\section*{Sidewall damage in a low-k line gap: how far can absorbed water raise the capacitance?}

Two metal lines face each other across a gap of width $s$ filled with a low-k dielectric. Resist strip has changed the dielectric next to each line to a depth $d$, with $0<2d<s$. The problems below find the effective permittivity of this gap, its upper limit when the damaged layers take up water, and what a capacitance reading reveals about the damage.

\textbf{Conventions and premises.} The letter $k$ denotes relative permittivity, and $\varepsilon_0$ is the vacuum permittivity. The facing metal sidewalls are parallel equipotential planes of area $A$. The field points along $x$, the normal to the sidewalls, and depends on $x$ alone. The intact dielectric has permittivity $k_0$, the damaged layers have $k_d$, and both are linear. Water enters the damaged layers alone and raises $k_d$, while $k_0$, $d$ and $s$ stay fixed. The damaged fraction of the gap is
\begin{equation}
f=\frac{2d}{s},\qquad 0<f<1 .
\end{equation}
The effective permittivity $k_{\mathrm{eff}}$ is that of a uniform filling with the same capacitance:
\begin{equation}
C=\frac{\varepsilon_0 k_{\mathrm{eff}}A}{s}.
\label{eq:def}
\end{equation}

\subsection*{Problem 1. Three layers share one voltage}

The lines carry charges $+Q$ at $x=0$ and $-Q$ at $x=s$. The dielectric holds no free charge. Find $k_{\mathrm{eff}}$ and the field in the intact dielectric at a voltage $V$.

\paragraph{Solution.}
Without free charge between the lines, Gauss's law makes the electric displacement the same at every $x$:
\begin{equation}
\varepsilon_0 k(x)E(x)=\frac{Q}{A}.
\end{equation}
The voltage is the integral of the field,
\begin{equation}
V=\int_0^s E\,dx=\frac{Q}{\varepsilon_0A}\int_0^s\frac{dx}{k(x)} .
\end{equation}
With $C=Q/V$ and definition \eqref{eq:def},
\begin{equation}
k_{\mathrm{eff}}=\frac{s}{\displaystyle\int_0^s dx/k(x)} .
\label{eq:general}
\end{equation}
The two damaged layers contribute $2d/k_d$ to the integral, and the intact dielectric contributes $(s-2d)/k_0$. Therefore
\begin{equation}
k_{\mathrm{eff}}=\frac{s}{\dfrac{s-2d}{k_0}+\dfrac{2d}{k_d}}
=\frac{k_0k_d}{(1-f)k_d+fk_0}.
\label{eq:keff}
\end{equation}
The layers act as capacitors in series, so their reciprocal capacitances add.

The displacement also equals $\varepsilon_0k_{\mathrm{eff}}V/s$. Division by $\varepsilon_0k_0$ gives the field in the intact dielectric,
\begin{equation}
E_0=\frac{V}{s}\,\frac{k_{\mathrm{eff}}}{k_0}.
\label{eq:field}
\end{equation}
The factor by which damage raises the capacitance is thus also the factor by which it raises the field in the intact dielectric at fixed voltage.

\subsection*{Problem 2. What $k_d$ means when the damage is graded}

Let the permittivity in each damaged layer depend on the depth $u$ from the sidewall, $k=k(u)$ for $0<u<d$. Which single value $k_d$ reproduces the capacitance? Evaluate it for a linear fall from $k_s>k_0$ at the sidewall to $k_0$ at depth $d$.

\paragraph{Solution.}
Equation \eqref{eq:general} contains the profile through the integral of $1/k$. The equivalent uniform layer must give the same integral, so
\begin{equation}
\frac1{k_d}=\frac1d\int_0^d\frac{du}{k(u)} .
\label{eq:harmonic}
\end{equation}
This is a harmonic mean. The Cauchy--Schwarz inequality, applied to $\sqrt{k}$ and $1/\sqrt{k}$, gives
\begin{equation}
d^2\le\int_0^d k\,du\int_0^d\frac{du}{k}
\quad\Longrightarrow\quad
k_d\le\frac1d\int_0^d k\,du .
\end{equation}
A graded layer therefore counts for no more than a uniform layer with the same average permittivity.

For the linear profile $k(u)=k_s-(k_s-k_0)u/d$, take $k$ as the integration variable, with $du=-d\,dk/(k_s-k_0)$:
\begin{equation}
\frac1{k_d}=\frac1{k_s-k_0}\int_{k_0}^{k_s}\frac{dk}{k}
\quad\Longrightarrow\quad
k_d=\frac{k_s-k_0}{\ln(k_s/k_0)} .
\label{eq:log}
\end{equation}
With this $k_d$, equation \eqref{eq:keff} applies to the graded gap as it stands.

\subsection*{Problem 3. The ceiling on water uptake}

Show that $k_{\mathrm{eff}}$ rises with $k_d$ but stays below a finite ceiling. Find the value of $k_d$ at which half of the possible increase above $k_0$ has occurred. Compare with the volume average $k_{\mathrm{vol}}=(1-f)k_0+fk_d$.

\paragraph{Solution.}
Differentiation of \eqref{eq:keff} gives
\begin{equation}
\frac{\partial k_{\mathrm{eff}}}{\partial k_d}
=f\,\frac{k_{\mathrm{eff}}^2}{k_d^2}>0 ,
\label{eq:slope}
\end{equation}
so water uptake raises the effective permittivity. For every finite positive $k_d$ the term $2d/k_d$ is positive. Removing it makes the denominator of \eqref{eq:keff} smaller, hence
\begin{equation}
k_{\mathrm{eff}}<k_{\max}=\frac{k_0s}{s-2d}=\frac{k_0}{1-f}.
\label{eq:ceiling}
\end{equation}
The limit $k_d\to\infty$ approaches $k_{\max}$, so no lower ceiling holds for all $k_d$. In this limit the damaged layers carry no voltage, and the gap acts as an intact dielectric of width $s-2d$.

To locate the halfway point, write the two increases above $k_0$:
\begin{equation}
k_{\mathrm{eff}}-k_0=\frac{fk_0(k_d-k_0)}{(1-f)k_d+fk_0},
\qquad
k_{\max}-k_0=\frac{fk_0}{1-f}.
\end{equation}
Setting the first to half the second gives $2(1-f)(k_d-k_0)=(1-f)k_d+fk_0$, and so
\begin{equation}
k_{d,1/2}=k_0\,\frac{2-f}{1-f}.
\label{eq:half}
\end{equation}
For a small damaged fraction this tends to $2k_0$. A doubling of the permittivity in thin damaged layers then uses up half of the possible increase.

The volume average differs from the series result by
\begin{equation}
k_{\mathrm{vol}}-k_{\mathrm{eff}}
=\frac{f(1-f)(k_d-k_0)^2}{(1-f)k_d+fk_0}\ge0 .
\end{equation}
It grows without limit as $k_d$ increases. Averaging permittivities by volume thus misses the ceiling, because it ignores that the intact dielectric stays in series with the wet layers.

\subsection*{Problem 4. Wet layers that also conduct}

Let each damaged layer have a conductivity $\sigma>0$ as well as the permittivity $k_d$, both independent of frequency. The intact dielectric does not conduct, and no voltage drops at the interfaces themselves. Does conduction lift the capacitance above the ceiling?

\paragraph{Solution.}
Take voltages proportional to $e^{i\omega t}$ with $\omega>0$. Conduction and displacement currents add, so the layer has the complex permittivity
\begin{equation}
k_d^*=k_d+\frac{\sigma}{i\omega\varepsilon_0}.
\end{equation}
The total current density $i\omega\varepsilon_0k^*E$ is the same in all layers. The steps of Problem 1 then carry over with $k_d$ replaced by $k_d^*$. Subtract the result from the ceiling:
\begin{equation}
k_{\max}-k_{\mathrm{eff}}^*
=\frac{fk_0^2}{(1-f)^2}\,
\frac1{k_d^*+fk_0/(1-f)} .
\end{equation}
Define the relaxation time
\begin{equation}
\tau=\frac{\varepsilon_0}{\sigma}\left(k_d+\frac{fk_0}{1-f}\right).
\label{eq:tau}
\end{equation}
The last denominator equals $\sigma\tau/\varepsilon_0$ times $(1+i\omega\tau)/(i\omega\tau)$. With $k_{\mathrm{eff}}$ still denoting the value \eqref{eq:keff} without conduction,
\begin{equation}
k_{\mathrm{eff}}^*=k_{\mathrm{eff}}
+\frac{k_{\max}-k_{\mathrm{eff}}}{1+i\omega\tau}.
\label{eq:debye}
\end{equation}
The real part determines the capacitance:
\begin{equation}
\operatorname{Re}k_{\mathrm{eff}}^*=k_{\mathrm{eff}}
+\frac{k_{\max}-k_{\mathrm{eff}}}{1+\omega^2\tau^2}<k_{\max}.
\end{equation}
Conduction raises the capacitance, but the ceiling stands. For $\omega\tau\to\infty$ the reading tends to $k_{\mathrm{eff}}$, and for $\omega\tau\to0$ it tends to $k_{\max}$. At $\omega\tau=1$ it lies midway between them.

\subsection*{Problem 5. Reading the damage from capacitance}

The intact permittivity $k_0$ is known, and $k_d>k_0$. What does a value of $k_{\mathrm{eff}}$ say about $d$? Does a series of gaps with identical damaged layers separate $d$ from $k_d$? Do the two frequency limits of Problem 4 separate them?

\paragraph{Solution.}
Rearranging \eqref{eq:keff} gives
\begin{equation}
\frac{s}{k_{\mathrm{eff}}}=\frac{s}{k_0}-2\delta,
\qquad
\delta=d\left(\frac1{k_0}-\frac1{k_d}\right).
\label{eq:line}
\end{equation}
Plotted against $s$, the quantity $s/k_{\mathrm{eff}}$ is a straight line with slope $1/k_0$ and intercept $-2\delta$. Thickness and permittivity of the layers enter through $\delta$ alone. Thin, very wet layers and thicker, drier ones with equal $\delta$ give the same reading in every gap wider than both damaged layers together. The gap series does not separate $d$ from $k_d$.

A lower bound on the thickness remains. The ceiling \eqref{eq:ceiling}, solved for $d$, states
\begin{equation}
d>\frac s2\left(1-\frac{k_0}{k_{\mathrm{eff}}}\right).
\label{eq:dmin}
\end{equation}

Conducting layers supply the missing equation. Let $k_{\mathrm{lo}}=k_{\max}$ be the low-frequency limit and $k_{\mathrm{hi}}=k_{\mathrm{eff}}$ the high-frequency limit of \eqref{eq:debye}. The first fixes the thickness. The difference of reciprocals, $1/k_{\mathrm{hi}}-1/k_{\mathrm{lo}}=f/k_d$, then fixes the permittivity:
\begin{equation}
d=\frac s2\left(1-\frac{k_0}{k_{\mathrm{lo}}}\right),
\qquad
k_d=\frac{1-k_0/k_{\mathrm{lo}}}{1/k_{\mathrm{hi}}-1/k_{\mathrm{lo}}}.
\label{eq:plateaus}
\end{equation}

\subsection*{Problem 6. A porous organosilicate in a narrow gap}

A porous organosilicate with $k_0=2.5$ fills a gap of 50 nm. As a model of strip damage, assume layers of 5 nm on both sidewalls.

(a) Find $k_{\mathrm{eff}}$ for an assumed $k_d=10$, and the ceiling.

(b) Tabulate $k_{\mathrm{eff}}$ for further assumed values of $k_d$ and compare with the volume average.

(c) Replace the uniform layers by linearly graded ones with an assumed sidewall value $k_s=20$.

(d) Give the uniform layers of part (a) an assumed conductivity of 0.001 S/m and find the relaxation time.

(e) A second gap of the same width and $k_0$ has unknown damage. Its made-up readings are $k_{\mathrm{hi}}=2.8$ and $k_{\mathrm{lo}}=3.0$ at the two frequency limits. Find $d$ and $k_d$.

(f) How thin must the damaged layers be to keep $k_{\mathrm{eff}}$ below 2.7 at any water uptake?

\paragraph{Solution.}
(a) The damaged fraction is $f=0.200$. Equation \eqref{eq:keff} gives
\begin{equation}
k_{\mathrm{eff}}=\frac{50}{\dfrac{40}{2.5}+\dfrac{10}{10}}=2.94,
\end{equation}
with lengths in nm. This is 17.6 \% above the intact value. The ceiling \eqref{eq:ceiling} is $k_{\max}=3.12$, an increase of 25 \%. By \eqref{eq:field}, the field in the intact dielectric rises by the same percentages at fixed voltage.

(b) The same formula gives the following values.

\begin{center}
\begin{tabular}{ccc}
\hline
assumed $k_d$ & $k_{\mathrm{eff}}$ & $k_{\mathrm{vol}}$\\
\hline
5 & 2.78 & 3\\
10 & 2.94 & 4\\
20 & 3.03 & 6\\
80 & 3.10 & 18\\
\hline
\end{tabular}
\end{center}

The series values close in on the ceiling, while the volume average runs past it. By \eqref{eq:half}, half of the possible increase is reached at $k_d=5.62$.

How quickly does water uptake use up the possible increase? The plot shows $k_{\mathrm{eff}}$ against $k_d$ for the gap of 50 nm, with $k_0=2.5$ and damaged layers of 5 nm held fixed. The curve rises steeply up to the halfway point at $k_d=5.62$, then flattens and approaches the ceiling only slowly from below.

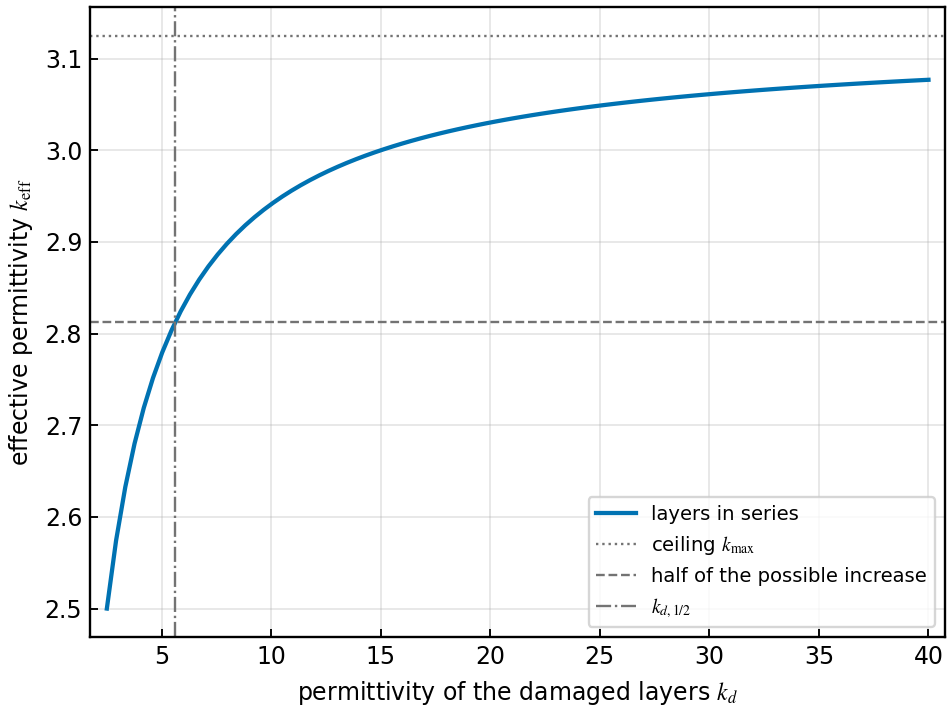

(c) Equation \eqref{eq:log} gives an equivalent $k_d=8.42$, below the arithmetic mean 11.2 of the profile. The effective permittivity is then 2.91.

(d) Equation \eqref{eq:tau} gives $\tau=94.1$ ns. At the angular frequency $1/\tau$ the capacitance corresponds to a permittivity of 3.03, midway between the value in (a) and the ceiling.

(e) The high-frequency reading alone, through \eqref{eq:dmin}, requires damaged layers thicker than 2.68 nm. With both readings, \eqref{eq:plateaus} gives $d=4.17$ nm and $k_d=7$.

(f) The ceiling must not exceed the permitted value $k_{\mathrm{lim}}$:
\begin{equation}
\frac{k_0s}{s-2d}\le k_{\mathrm{lim}}
\quad\Longrightarrow\quad
d\le\frac s2\left(1-\frac{k_0}{k_{\mathrm{lim}}}\right).
\end{equation}
For $k_{\mathrm{lim}}=2.7$ the damage on each sidewall may reach 1.85 nm. The layers assumed in (a) are thicker than this, so their compliance depends on how much water they hold. Layers within the limit comply for every finite $k_d$.